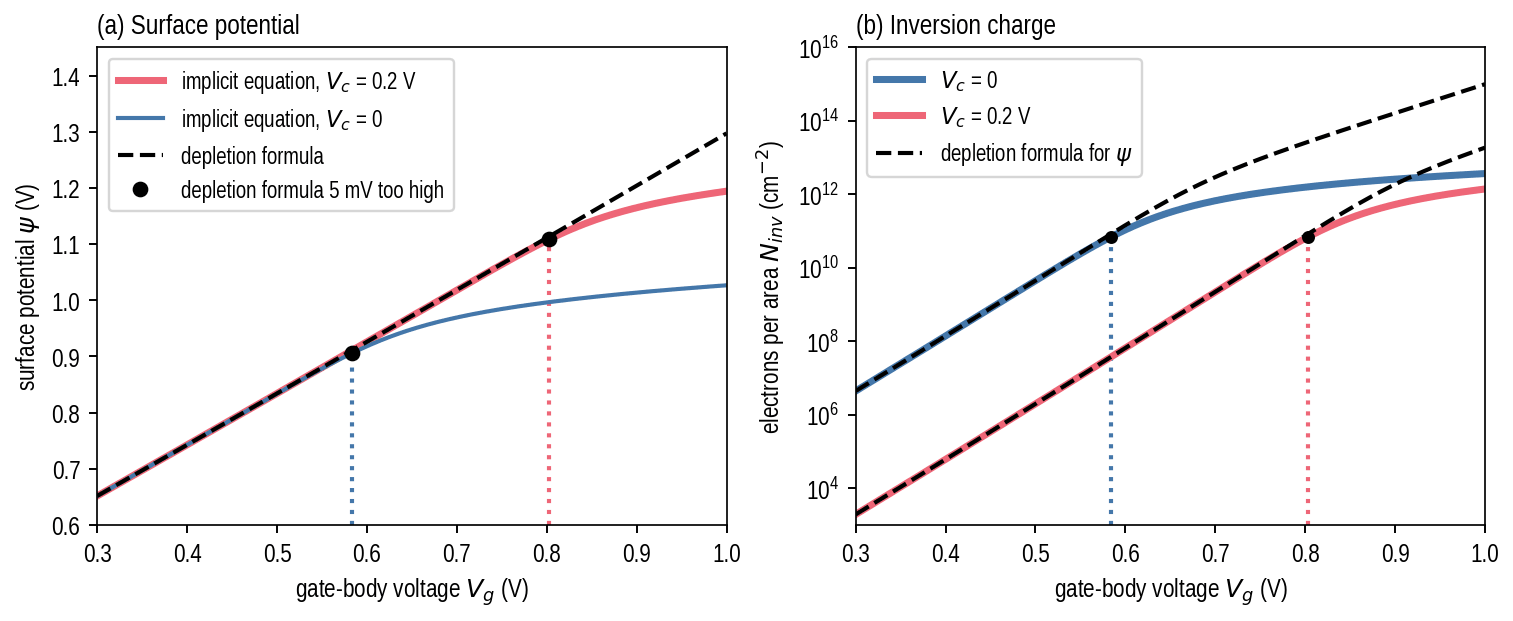

The solid curves solve the charge-sheet surface-potential equation for a silicon-like p-type body under 1.7 nm of oxide, at two channel-body voltages $V_c$. The dashed depletion formula leaves the electron charge out of the potential balance.

You want a single upper limit that keeps the formula's error in $\psi$ within about 5 mV on both solid curves, while admitting as much of each as possible. Which do you choose?

**A.** $V_g = 0.80$ V  
**B.** $\psi = 1.11$ V  
**C.** $N_{inv} = 7\times10^{10}$ cm$^{-2}$  
**D.** $N_{inv} = 3\times10^{12}$ cm$^{-2}$

**Answer: C.** Compare the heights of the two black dots in (b), then in (a): only the charge is common to both. The neglected electrons would drop $qN_{inv}/C_{ox}$ across the oxide. With $C_{ox} = 2.03\times10^{-6}$ F/cm², that is 5.4 mV at the limit; multiplied by the dashed slope in (a), about 0.92, it gives the 5 mV error in $\psi$.

Over the plotted range, the formula is therefore good enough from $V_g = 0.3$ V to 0.58 V for $V_c = 0$, and to 0.80 V for $V_c = 0.2$ V. At these upper ends, using its $\psi$ to calculate $N_{inv}$ overstates the charge by about 20%.

**Why the others fail**

- **A** suits the salmon curve only. Follow its dotted line down to the blue curve in (a): the gap to the dashed line there exceeds twenty times the tolerance.
- **B** excludes none of the blue curve, which never reaches that potential. At the right edge its error is more than fifty times the tolerance.
- **D** lies near the crossing of the blue curve and the lower dashed curve in (b). Those two belong to different $V_c$, so their agreement says nothing about accuracy. The salmon curve stays below this limit throughout, even where its own dashed partner has left it by a decade.

The run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
